# Polarisation overlap of two arbitrary pupil orders

Two pupil orders enter a resist as plane waves, and the angle between their electric fields sets the contrast of their fringes. Seven problems build this contrast for arbitrary order positions and apply it to a brick-wall layout. Cover each solution until you have written down your prediction.

**Conventions.** The $z$ axis points into the resist, which is lossless, has refractive index $N$, and carries no reflected wave. Wave $j$ has polar angle $\theta_j$ from $z$, with $0<\theta_j<\pi/2$, and azimuth $\varphi_j$ about $z$. The azimuth difference is $\psi=\varphi_2-\varphi_1$. Complex fields carry the time factor $e^{-i\omega t}$, and intensity means $I=|\mathbf E|^2$, which is proportional to the time-averaged electric energy density.

## Problem 1. From field directions to contrast

Two mutually coherent waves have equal real amplitude $A$, different wave vectors $\mathbf k_1,\mathbf k_2$, and real unit polarisation vectors $\mathbf e_1,\mathbf e_2$. The second has an extra phase $\delta$. Find the intensity.

**Predict:** which part of the intensity can depend on the angle between $\mathbf e_1$ and $\mathbf e_2$?

### Solution

The total field is

$$\mathbf E=A\,\mathbf e_1e^{i\mathbf k_1\cdot\mathbf r}+A\,\mathbf e_2e^{i(\mathbf k_2\cdot\mathbf r+\delta)} .$$

Each wave alone contributes $A^2$, whatever its direction of polarisation. The angle enters through the two cross terms, which are complex conjugates of each other:

$$A^2\,\mathbf e_1\cdot\mathbf e_2\left(e^{i\Delta}+e^{-i\Delta}\right)=2(\mathbf e_1\cdot\mathbf e_2)A^2\cos\Delta,\qquad \Delta=(\mathbf k_2-\mathbf k_1)\cdot\mathbf r+\delta .$$

Therefore

$$I=2\left[1+C\cos\Delta\right]A^2,\qquad C=\mathbf e_1\cdot\mathbf e_2 .$$

We call $C$ the signed contrast. The extremes $\cos\Delta=\pm1$ give

$$\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}}=|C| .$$

The sign of $C$ tells whether $\Delta=0$ is bright or dark. Reversing one polarisation vector reverses $C$, so a signed contrast needs a stated direction for each vector. The next problem supplies those directions.

## Problem 2. Local polarisation vectors

For one order, construct an azimuthal vector $\mathbf s$ and a radial vector $\mathbf p$, both perpendicular to the propagation direction.

**Predict:** which of the two needs a $z$ component once the wave is tilted?

### Solution

The propagation direction is

$$\hat{\mathbf k}=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).$$

In the pupil plane, the outward and the counterclockwise unit vectors are

$$\hat{\boldsymbol\rho}=(\cos\varphi,\sin\varphi,0),\qquad \hat{\boldsymbol\varphi}=(-\sin\varphi,\cos\varphi,0).$$

The second is already perpendicular to $\hat{\mathbf k}$, because

$$\hat{\boldsymbol\varphi}\cdot\hat{\mathbf k}=\sin\theta(-\sin\varphi\cos\varphi+\cos\varphi\sin\varphi)=0 .$$

So the azimuthal vector is $\mathbf s=\hat{\boldsymbol\varphi}$, with no $z$ component. The outward vector has $\hat{\boldsymbol\rho}\cdot\hat{\mathbf k}=\sin\theta$ and must be tilted. The unit vector perpendicular to both $\mathbf s$ and $\hat{\mathbf k}$ is

$$\mathbf p=\mathbf s\times\hat{\mathbf k}=(\cos\theta\cos\varphi,\ \cos\theta\sin\varphi,\ -\sin\theta).$$

Its transverse part points outward. The radial vector is the one that needs a $z$ component, and this component has the same sign for every azimuth.

## Problem 3. Both waves azimuthally polarised

Set $\mathbf e_1=\mathbf s_1$ and $\mathbf e_2=\mathbf s_2$. Find $C$.

**Predict:** will the polar angles appear?

### Solution

The polar angles do not appear in $\mathbf s_1$ or $\mathbf s_2$, so they cannot appear in the product:

$$\mathbf s_1\cdot\mathbf s_2=\sin\varphi_1\sin\varphi_2+\cos\varphi_1\cos\varphi_2 .$$

The difference formula for the cosine gives

$$\boxed{C_s=\cos\psi}$$

For opposite orders, $\psi=\pi$ and $C_s=-1$. The fringes have full contrast. The minus sign arises because the two counterclockwise vectors are antiparallel on opposite sides of the pupil. Orders a quarter turn apart have perpendicular azimuthal fields and form no fringes.

## Problem 4. Both waves radially polarised

Set $\mathbf e_1=\mathbf p_1$ and $\mathbf e_2=\mathbf p_2$. Find $C$ and examine opposite orders.

**Predict:** for opposite orders, do the transverse parts and the $z$ parts of the fields help or oppose each other?

### Solution

The transverse components contribute

$$\cos\theta_1\cos\theta_2(\cos\varphi_1\cos\varphi_2+\sin\varphi_1\sin\varphi_2)=\cos\theta_1\cos\theta_2\cos\psi .$$

The $z$ components contribute $(-\sin\theta_1)(-\sin\theta_2)$. The sum is

$$\boxed{C_p=\cos\theta_1\cos\theta_2\cos\psi+\sin\theta_1\sin\theta_2}$$

Two special azimuth differences reduce this to a single angle:

- For $\psi=0$, $C_p=\cos(\theta_1-\theta_2)$, the cosine of the angle between the two rays.
- For $\psi=\pi$, $C_p=-\cos(\theta_1+\theta_2)$, which is minus the cosine of the angle between the two rays.

For opposite orders the transverse product is negative and the $z$ product is positive, so they oppose each other. With $\theta_1=\theta_2=\theta$ the result is $C_p=-\cos2\theta$. It vanishes at $\theta=\pi/4$, where the two rays, and with them the two radial fields, are perpendicular. Beyond that angle $C_p$ is positive, and bright and dark fringes have changed places.

The sum of the transverse and $z$ products, $C_p$, is plotted against the azimuth difference for two orders at equal polar angles $\theta=\pi/6$, $\pi/4$ and $\pi/3$, together with $C_s$ from Problem 3. All curves start at 1 for $\psi=0$ and separate as the orders move apart in azimuth. At $\psi=\pi$, $C_s$ reaches $-1$, while $C_p$ is negative for the smallest of the three angles, zero for $\pi/4$ and positive for the largest.

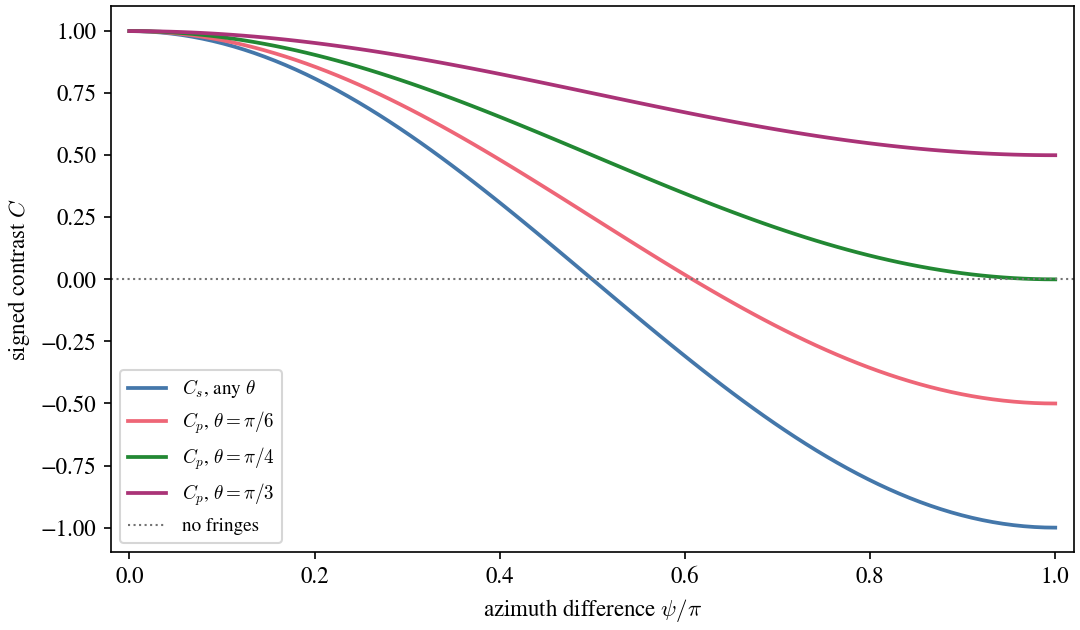

## Problem 5. One illumination polarisation, two orders

Let the illumination of one source point be linearly polarised along a real transverse unit vector $\mathbf u$. Assume that the mask passes $\mathbf u$ unchanged into every order. Assume also that the lens and the resist surface keep the amplitudes of the azimuthal and radial parts while turning $\hat{\boldsymbol\rho}$ into $\mathbf p$. Find the contrast of two orders with equal amplitudes.

**Predict:** is it enough to know $C_s$ and $C_p$?

### Solution

Resolve $\mathbf u$ at each order:

$$a_j=\mathbf u\cdot\hat{\boldsymbol\varphi}_j,\qquad b_j=\mathbf u\cdot\hat{\boldsymbol\rho}_j,\qquad \mathbf e_j=a_j\mathbf s_j+b_j\mathbf p_j .$$

Since $a_j^2+b_j^2=1$, each $\mathbf e_j$ is a unit vector and Problem 1 applies. The product $\mathbf e_1\cdot\mathbf e_2$ contains two mixed overlaps:

$$\mathbf s_1\cdot\mathbf p_2=\cos\theta_2(-\sin\varphi_1\cos\varphi_2+\cos\varphi_1\sin\varphi_2)=\cos\theta_2\sin\psi,$$

$$\mathbf p_1\cdot\mathbf s_2=\cos\theta_1(-\cos\varphi_1\sin\varphi_2+\sin\varphi_1\cos\varphi_2)=-\cos\theta_1\sin\psi .$$

The contrast is therefore

$$\boxed{C=a_1a_2C_s+b_1b_2C_p+(a_1b_2\cos\theta_2-b_1a_2\cos\theta_1)\sin\psi}$$

The pure overlaps suffice when $\sin\psi=0$. Otherwise the mixed terms must be kept.

For opposite orders at equal polar angle $\theta$, two choices of $\mathbf u$ matter below:

- If $\mathbf u$ is perpendicular to the line joining the orders, then $b_1=b_2=0$ and $a_1a_2=-1$. The contrast is $C_\perp=-C_s=1$.
- If $\mathbf u$ lies along that line, then $a_1=a_2=0$ and $b_1b_2=-1$. The contrast is $C_\parallel=-C_p=\cos2\theta$.

The factor $-1$ records that one fixed vector $\mathbf u$ has opposite local components on the two sides of the pupil.

## Problem 6. Which orders does the brick wall send through the lens?

A brick-wall memory layout repeats in a rectangular cell with image-side periods $P_x=$ 160 nm and $P_y=$ 110 nm. Identical bricks sit at the cell corner and at the cell centre. The wavelength in vacuum is 193 nm and the numerical aperture is 1.20. Four mutually incoherent source poles have their centres at $(\pm h_x,\pm h_y)$, where

$$h_x=\frac{\lambda}{2P_x},\qquad h_y=\frac{\lambda}{2P_y}.$$

Pupil coordinates are $N\sin\theta(\cos\varphi,\sin\varphi)$, which Snell's law conserves at the flat resist surface. Find the orders collected from the pole centre at $(-h_x,-h_y)$.

**Predict:** how many orders pass?

### Solution

The second brick is shifted by half a period in both directions. It multiplies the amplitude of order $(m,n)$ by

$$1+e^{-i\pi(m+n)}=1+(-1)^{m+n},$$

so orders with odd $m+n$ vanish. The remaining ones lie at

$$\bigl((2m-1)h_x,\ (2n-1)h_y\bigr).$$

The orders $(0,0)$ and $(1,1)$ lie at $(-h_x,-h_y)$ and $(h_x,h_y)$. Both have the pupil radius

$$\rho=\sqrt{h_x^2+h_y^2},$$

which equals 1.065 and is below the aperture limit. For every other surviving order, $m$ or $n$ differs from both 0 and 1. Its position then has an $x$ component of magnitude at least $3h_x=$ 1.81 or a $y$ component of magnitude at least $3h_y=$ 2.63. Each bound exceeds the numerical aperture, so those orders are blocked.

Two orders pass, diametrically opposite on a diagonal of the pupil. Mirror symmetry gives the same count for the other three poles.

## Problem 7. Contrast of the diagonal quadrupole image

Take the layout, wavelength and aperture of Problem 6. The resist has an assumed index $N=$ 1.70, and the mask is assumed to give the two collected orders equal amplitudes and equal phases. The polarisation premises of Problem 5 hold. Compare two settings of the illuminator: $\mathbf u$ perpendicular to the pole's own diagonal line $(h_x,h_y)$ or its mirror image, and $\mathbf u$ along that line.

(a) Find the image for the pole centres.

(b) Repeat for a source point displaced from the centre of the first pole by $(d_x,d_y)=$ (0.20, −0.10) in pupil coordinates, together with its mirror images in the other poles. Take the plane $z=0$, where the orders keep their mask phases.

**Predict:** in part (b), which of $\theta_1=\theta_2$ and $\psi=\pi$ survives the displacement?

### Solution to (a)

Write $X=2\pi x/P_x$ and $Y=2\pi y/P_y$. Two poles on one diagonal produce fringes $1+C\cos(X+Y)$. The two on the other diagonal produce $1+C\cos(X-Y)$. Mirror symmetry makes $C$ the same for all four. Since the poles are mutually incoherent, their intensities add, and division by the mean gives

$$\frac{I}{\bar I}=1+\frac C2\left[\cos(X+Y)+\cos(X-Y)\right]=1+C\cos X\cos Y .$$

For $C>0$ the maxima lie at the cell corner and the cell centre. This is the brick-wall pattern. The minima lie halfway between neighbouring corners, and the contrast between maxima and minima is $C$.

The angle in the resist follows from $\sin\theta=\rho/N$, which gives $\theta=$ 38.8°. The two polarisation settings yield

$$C_\perp=1,\qquad C_\parallel=\cos2\theta=1-\frac{2\rho^2}{N^2}.$$

In the model, $C_\parallel$ equals 0.216. Turning the polarisation from across each pole's diagonal to along it lowers the contrast from 1 to this value.

### Solution to (b)

The two orders now lie at

$$(x_1,y_1)=(-h_x+d_x,\,-h_y+d_y),\qquad (x_2,y_2)=(h_x+d_x,\,h_y+d_y).$$

With $\rho_j=\sqrt{x_j^2+y_j^2}$, the angles obey

$$\sin\theta_j=\frac{\rho_j}{N},\qquad \cos\psi=\frac{x_1x_2+y_1y_2}{\rho_1\rho_2},\qquad \sin\psi=\frac{x_1y_2-y_1x_2}{\rho_1\rho_2}.$$

Neither equality survives:

| Quantity | Value |
|---|---|
| $\rho_1$ | 1.057 |
| $\rho_2$ | 1.118 |
| $\theta_1$ | 38.5° |
| $\theta_2$ | 41.1° |
| $\psi$ | 156.5° |
| $C_s$ | −0.917 |
| $C_p$ | −0.132 |

Both radii remain below the numerical aperture. The displacement lowers the bounds for the other orders to $3h_x-|d_x|$ and $3h_y-|d_y|$, which still exceed the aperture. The same two orders pass.

**Predict once more:** may we now use $-C_s$ and $-C_p$ as the image contrasts?

We may not, because $\sin\psi$ is nonzero. For $\mathbf u=(-h_y,h_x)/\rho$, across the diagonal, the local components are

$$a_j=\frac{h_xx_j+h_yy_j}{\rho\rho_j},\qquad b_j=\frac{h_xy_j-h_yx_j}{\rho\rho_j}.$$

For $\mathbf u=(h_x,h_y)/\rho$, along the diagonal, the pair $(a_j,b_j)$ is replaced by $(-b_j,a_j)$. Inserting both pairs into the result of Problem 5 gives these image contrasts:

| Source point | $\mathbf u$ across the diagonal | $\mathbf u$ along the diagonal |
|---|---|---|
| Pole centre | 1 | 0.216 |
| Displaced point | 0.996 | 0.211 |

The contrast across the diagonal exceeds $|C_s|$ at the displaced point. The fixed vector $\mathbf u$ has a radial part at each order, and the mixed terms of Problem 5 restore contrast that two purely azimuthal waves at these positions would lose. Along the diagonal, the displaced point has a lower contrast than the pole centre.

For this model, the polarisation across each pole's diagonal gives the stronger brick-wall image at both source points.